Dear colleague,

In an elastic model of your lead film on diamond, the two sound speeds set a ceiling on the fraction of the phonon flux arriving from the film that can cross the bond. Let $c_1$ be the speed in the film and $c_2>c_1$ the speed in the diamond, and write $s=c_1/c_2$. For a single polarisation, the fraction $\alpha_1$ of the isotropic flux arriving from the film that is transmitted obeys
\begin{equation}
\alpha_1\le s^2=\left(\frac{c_1}{c_2}\right)^2 .
\label{eq:claim}
\end{equation}
I derive this below, turn it into a lower bound on the thermal boundary resistance, and then put in numbers.

The premises are these. The film fills $z<0$ (side 1) and the diamond fills $z>0$ (side 2). Both are homogeneous, isotropic and lossless, with densities $\rho_j$ and stiffnesses $\mu_j$. One scalar displacement $u$ obeys
\begin{equation}
\rho_j\,\frac{\partial^2u}{\partial t^2}=\mu_j\nabla^2u,\qquad c_j=\sqrt{\mu_j/\rho_j}.
\label{eq:wave}
\end{equation}
The interface is flat and perfectly bonded, so that $u$ and the traction $\mu\,\partial u/\partial z$ are continuous at $z=0$. The phonons arriving from side 1 are incoherent with one another and equally occupied in all directions at each frequency. Angles are measured from the interface normal.

\textbf{The critical angle.} Take a wave of angular frequency $\omega$ arriving at angle $\theta$, and let $x$ lie along its in-plane wavevector, of magnitude $q=(\omega/c_1)\sin\theta$. The boundary conditions hold at every $x$ and $t$, so the reflected and transmitted waves share $q$ and $\omega$. With the common factor $e^{i(qx-\omega t)}$ removed, the field is
\begin{equation}
U=\begin{cases} e^{ik_1z}+r\,e^{-ik_1z}, & z<0,\\ d\,e^{ik_2z}, & z>0,\end{cases}
\label{eq:field}
\end{equation}
where $r$ and $d$ are the reflected and transmitted amplitudes. Equation~\eqref{eq:wave} requires $k_j^2=\omega^2/c_j^2-q^2$, hence
\begin{equation}
k_1=\frac{\omega}{c_1}\cos\theta,\qquad
k_2^2=\frac{\omega^2}{c_1^2}\left(s^2-\sin^2\theta\right).
\label{eq:k}
\end{equation}
The transmitted wave therefore propagates away from the interface if $\theta<\theta_c$, where
\begin{equation}
\sin\theta_c=s .
\label{eq:thetac}
\end{equation}
For $\theta>\theta_c$ the square $k_2^2$ is negative. The solution that stays finite as $z\to\infty$ has $k_2=i\kappa$ with $\kappa>0$.

\textbf{The energy carried.} The energy density is $E=\tfrac12\rho(\partial_tu)^2+\tfrac12\mu|\nabla u|^2$. Differentiating it and using \eqref{eq:wave} gives
\begin{equation}
\frac{\partial E}{\partial t}=\nabla\cdot\left(\mu\,\frac{\partial u}{\partial t}\,\nabla u\right),
\end{equation}
so the energy flux density is $\mathbf S=-\mu\,(\partial_tu)\nabla u$. For the real part of a complex wave, the time average of its normal component is
\begin{equation}
\langle S_z\rangle=-\frac{\mu}{2}\,\mathrm{Re}\left[(-i\omega U)^*\frac{\partial U}{\partial z}\right].
\label{eq:avg}
\end{equation}
Inserting \eqref{eq:field}, we obtain
\begin{equation}
\langle S_z\rangle=
\begin{cases}
\tfrac12\mu_1\omega k_1\left(1-|r|^2\right), & z<0,\\[2pt]
\tfrac12\mu_2\omega\,\mathrm{Re}(k_2)\,|U|^2, & z>0.
\end{cases}
\label{eq:flux}
\end{equation}
On side 1 the cross terms between incident and reflected waves drop out, because they enter the real part as a purely imaginary number.

Beyond the critical angle $\mathrm{Re}(k_2)=0$. The displacement reaches into the diamond, but its mean normal energy flux vanishes. The transmission probability $\tau$, defined as transmitted over incident normal flux, is then zero.

Inside the cone, set $a=\mu_1k_1$ and $b=\mu_2k_2$, both positive. Continuity of displacement and traction reads
\begin{equation}
1+r=d,\qquad a(1-r)=b\,d,
\end{equation}
with the solution
\begin{equation}
r=\frac{a-b}{a+b},\qquad d=\frac{2a}{a+b}.
\label{eq:amp}
\end{equation}
Dividing the transmitted flux by the incident flux gives
\begin{equation}
\tau=\frac{b\,d^2}{a}=\frac{4ab}{(a+b)^2}=1-\left(\frac{a-b}{a+b}\right)^2\le1 .
\label{eq:tau}
\end{equation}

\textbf{The hemispherical average.} With equal occupation in all directions, the energy arriving per unit area from the solid angle $d\Omega=2\pi\sin\theta\,d\theta$ is proportional to the normal velocity $c_1\cos\theta$ times $d\Omega$. Normalised over the hemisphere, the weight of the interval $d\theta$ is $2\sin\theta\cos\theta\,d\theta$. The flux fraction inside the cone is
\begin{equation}
\int_0^{\theta_c}2\sin\theta\cos\theta\,d\theta=\sin^2\theta_c=s^2 .
\label{eq:fraction}
\end{equation}
Since $\tau=0$ outside the cone and $\tau\le1$ inside it,
\begin{equation}
\alpha_1=\int_0^{\theta_c}\tau(\theta)\,2\sin\theta\cos\theta\,d\theta\le s^2,
\label{eq:alpha}
\end{equation}
which is \eqref{eq:claim}.

The factor $\cos\theta$ matters here. The cone's share of the hemisphere's solid angle is $1-\cos\theta_c=s^2/(1+\cos\theta_c)$, which is smaller than $s^2$. Directions near the normal carry more flux through the plane than their share of solid angle.

In the bonded scalar model the inequality is strict. Full transmission needs $a=b$, or
\begin{equation}
\mu_1^2(1-y)=\mu_2^2(s^2-y),\qquad y=\sin^2\theta .
\end{equation}
This is linear in $y$. It could hold for all $y$ if $\mu_1=\mu_2$ and $s=1$ together, and $s<1$ excludes that. Hence $\tau=1$ at one angle at most, and the average stays below $s^2$.

\textbf{The same bound seen from the diamond.} Equation~\eqref{eq:tau} is symmetric in $a$ and $b$, so a wave arriving from side 2 with the same $\omega$ and $q$ has the same $\tau$. On side 2 the incident waves fill the disk $q<\omega/c_2$, and each of them can propagate in the film because $c_1<c_2$. Substituting $q=(\omega/c_1)\sin\theta$ in \eqref{eq:alpha} gives
\begin{equation}
\int_{q<\omega/c_2}\tau\,d^2q=\pi\frac{\omega^2}{c_1^2}\,\alpha_1 .
\label{eq:disk}
\end{equation}
The corresponding substitution on side 2 gives $\pi(\omega^2/c_2^2)\,\alpha_2$ for the same integral, where $\alpha_2$ is the hemispherical transmission from the diamond. Therefore
\begin{equation}
\alpha_1=s^2\alpha_2 .
\label{eq:recip}
\end{equation}
The ceiling $\alpha_1\le s^2$ is thus the statement $\alpha_2\le1$: the diamond cannot send more than its whole incident flux into the film.

\textbf{From transmission to boundary resistance.} Three further premises are needed. The phonons arriving from side $j$ have the Bose occupation $n(\omega,T_j)=1/(e^{\hbar\omega/k_BT_j}-1)$, with $T_1>T_2$. The film has modes up to a cutoff $\omega_m$. Both sides keep their linear dispersion up to that frequency.

The heat flux from side 1 is a sum over wavevectors of $\hbar\omega\,n\,\tau$ times the normal group velocity $\partial\omega/\partial k_z$. At fixed $\mathbf q$, $(\partial\omega/\partial k_z)\,dk_z=d\omega$, so $d^3k$ times the normal velocity becomes $d\omega\,d^2q$. The return flux has the same $\tau$ and the occupation $n(\omega,T_2)$. The net flux is
\begin{equation}
J=\int_0^{\omega_m}\frac{d\omega}{(2\pi)^3}\,\hbar\omega\left[n(\omega,T_1)-n(\omega,T_2)\right]\int_{q<\omega/c_2}\tau\,d^2q .
\label{eq:J}
\end{equation}
The inner integral is at most the area of the disk, $\pi\omega^2/c_2^2$. For the occupations, differentiate:
\begin{equation}
\hbar\omega\,\frac{\partial n}{\partial T}=k_B\,\frac{(\xi/2)^2}{\sinh^2(\xi/2)}\le k_B,\qquad \xi=\frac{\hbar\omega}{k_BT},
\label{eq:bose}
\end{equation}
because $\sinh(\xi/2)\ge\xi/2$ for $\xi\ge0$. Integrating from $T_2$ to $T_1$ shows that $\hbar\omega[n(\omega,T_1)-n(\omega,T_2)]\le k_B(T_1-T_2)$. With both bounds in \eqref{eq:J},
\begin{equation}
J\le\frac{k_B(T_1-T_2)}{8\pi^2c_2^2}\int_0^{\omega_m}\omega^2\,d\omega
=\frac{k_B\,\omega_m^3}{24\pi^2c_2^2}\,(T_1-T_2).
\label{eq:Jmax}
\end{equation}
The boundary resistance $R=(T_1-T_2)/J$, defined with the temperatures of the two arriving populations, therefore satisfies
\begin{equation}
R\ge R_{\min}=\frac{24\pi^2c_2^2}{k_B\,\omega_m^3}.
\label{eq:Rmin}
\end{equation}
At fixed $\omega_m$ the film speed has cancelled. A slower film has more modes below $\omega_m$, in proportion to $c_1^{-3}$, but they arrive more slowly, in proportion to $c_1$, and the flux fraction inside the cone falls as $c_1^2$.

\textbf{Numbers for lead on diamond.} For the diamond I take $\mu_2=C_{44}=$ 578 GPa, a compiled value at 300 K (Ioffe Institute), and an assumed density of 3500 kg/m$^3$. In a cubic crystal $\sqrt{C_{44}/\rho_2}$ is the speed of transverse waves along a cube axis, and the model assigns it to every direction:
\begin{equation}
c_2=\sqrt{C_{44}/\rho_2}.
\end{equation}
This gives $c_2=$ 1.29 × 10⁴ m/s. The film is a model of lead with an assumed speed $c_1=$ 1000 m/s, an assumed density of 11000 kg/m$^3$ and an assumed cutoff $\omega_m=$ 1.2 × 10¹³ s$^{-1}$. The results below are those of this model pair.

The speed ratio is $s=$ 0.0778, and the critical angle is $\theta_c=$ 4.46 degrees. The ceiling on the transmitted flux is
\begin{equation}
\alpha_1\le s^2=\frac{\rho_2c_1^2}{C_{44}},
\end{equation}
or 0.606 per cent. Integrating \eqref{eq:alpha} with the probability \eqref{eq:tau} gives $\alpha_1=$ 0.474 per cent, which lies below the ceiling as it must. The difference is reflection inside the cone, caused by the mismatch between $a$ and $b$. Removing that mismatch entirely could raise the transmission by a factor of at most $s^2/\alpha_1=$ 1.28.

The film speed $c_1$ is varied in the plot of $\alpha_1$ and its ceiling $s^2$, with the densities held at $\rho_1=$ 11000 kg/m$^3$ and $\rho_2=$ 3500 kg/m$^3$ and the diamond stiffness at $C_{44}=$ 578 GPa. The transmitted fraction stays below the ceiling throughout, and falls short of it by the largest factor for the slowest films.

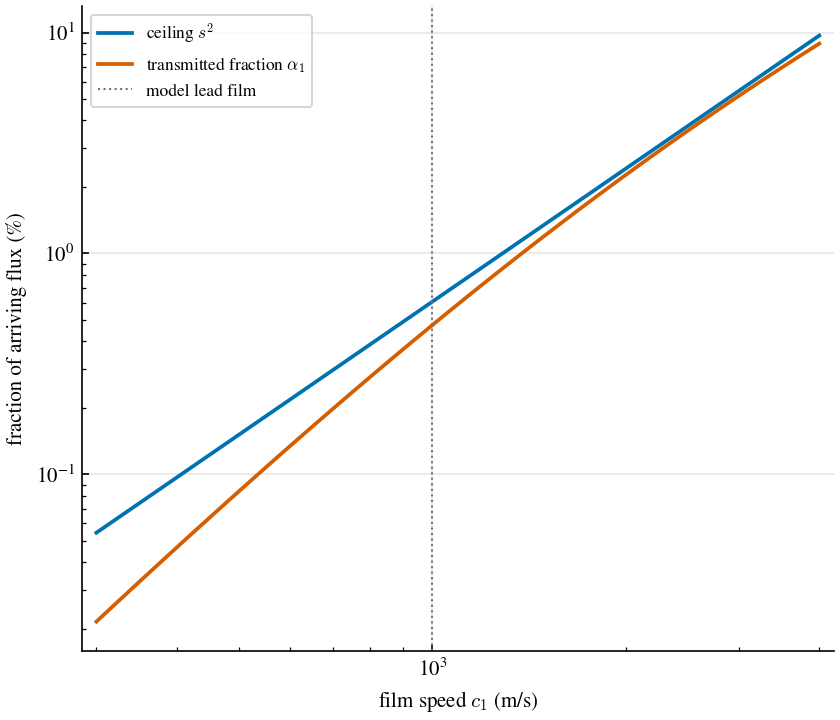

For the single polarisation of the model, \eqref{eq:Rmin} gives $R_{\min}=$ 1.64 mm$^2$\,K/W, equivalent to a conductance of at most 610 kW/(m$^2$\,K). If a heat flux of 100 W/cm$^2$ passes from the film into the diamond, the temperatures of the two arriving phonon populations must differ by at least 1.64 K.